Argon is ionized evenly throughout a plasma slab whose midplane is at $x=0$. Each ion starts at rest and falls outwards without collisions. The potential comes from a kinetic model in which the plasma is quasi-neutral and the electrons have a uniform temperature, $kT_e=8$ eV. The speed used for comparison is the Bohm speed $u_B=\sqrt{kT_e/M}$, where $M$ is the ion mass.

One of the five ions drawn below has lost its birth certificate. A single entry survives: at $x=2.1$ cm its kinetic energy was 0.8 eV.

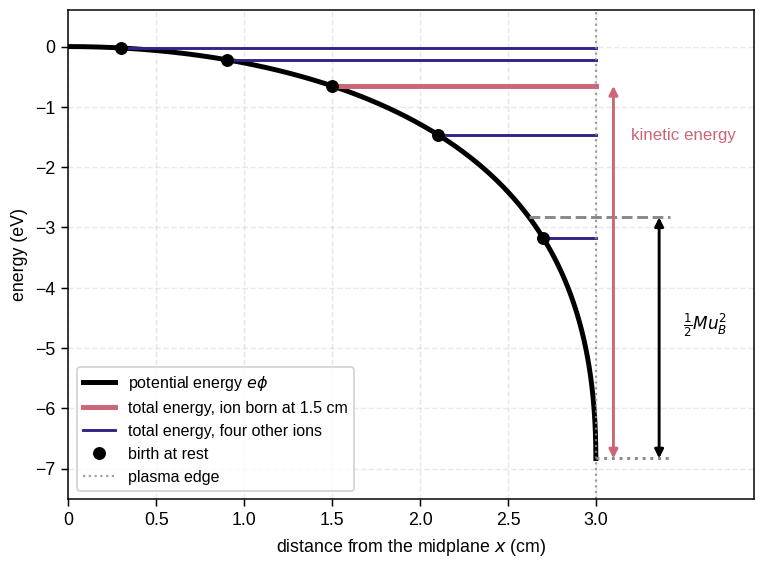

**Your task**

1. Which dot is its birthplace?
2. Does it reach $u_B$ before the plasma edge?
3. Which of the five ions leaves the plasma more slowly than $u_B$?
4. An analyser at the edge sorts all arriving ions by kinetic energy. Does the count per unit energy peak at the high or the low end?

**The line of reasoning**

**1. Recover the birthplace.** At 2.1 cm the black curve lies near $-1.5$ eV. Adding the recorded kinetic energy gives a total of about $-0.7$ eV. Without collisions this total is conserved, so the ion's history is a horizontal line. Follow that level to the left until it touches the black curve, where no kinetic energy remains. It is the thick salmon line, and the ion was born at 1.5 cm. The next line above would have given more than 1.2 eV at the same position.

**2. Let it fall.** Now move right along the salmon line. The kinetic energy is the vertical gap down to the black curve. The ion reaches $u_B$ when this gap has grown to the length of the black arrow, $\tfrac12Mu_B^2=\tfrac12kT_e=4$ eV. Carry that length along the line until it fits: the place is inside the plasma, but only about a millimetre from the edge.

At the edge itself the gap is the salmon arrow, about 6.2 eV. The exit speed is therefore

$$\frac{u}{u_B}=\sqrt{\frac{6.2}{4.0}}\approx1.24 .$$

**3. Find the slow one.** The dashed grey level is the total energy of an ion that would cross the edge at exactly $u_B$. Four of the five lines run above it. The exception belongs to the dot nearest the edge, whose ion has too little of the drop left to fall through.

The dashed level also marks a birthplace, where it meets the black curve. Read that position and compare the remaining distance to the edge with the full 3 cm: it is about one eighth. Since ionization is uniform, about one eighth of the ions leave below the Bohm speed. In this plasma $u_B$ is not a threshold that each ion must pass separately.

**4. Turn the curve into a spectrum.** The dots are equally spaced, and each sits at the middle of a strip 0.6 cm wide. Every strip produces the same number of ions per second, so the five lines stand for five equal shares of the flux. Look at their vertical spacing: the upper lines are crowded together, while the lowest stands well apart. The count peaks at the **high-energy end**.

The slope of the black curve gives the rule. Let $U=e\phi$ be the potential energy at birth. Equal steps in $x$ contain equal numbers of ions, so the number arriving per unit energy is proportional to

$$\left|\frac{dx}{dU}\right|=\frac{1}{|dU/dx|} .$$

Where the curve is flat, at the midplane, many birthplaces share almost the same energy and the spectrum has its peak. Where the curve turns vertical, at the edge, the spectrum falls to zero: hardly any ions arrive with almost no energy.

The recovered ion gives this a scale. It was born halfway out, so half of the arriving ions started further in than it did. All of them reach the edge with energies between its own 6.2 eV and the full drop of 6.8 eV. Half the flux is packed into the top 0.6 eV or so, although its birthplaces cover half the distance from midplane to edge.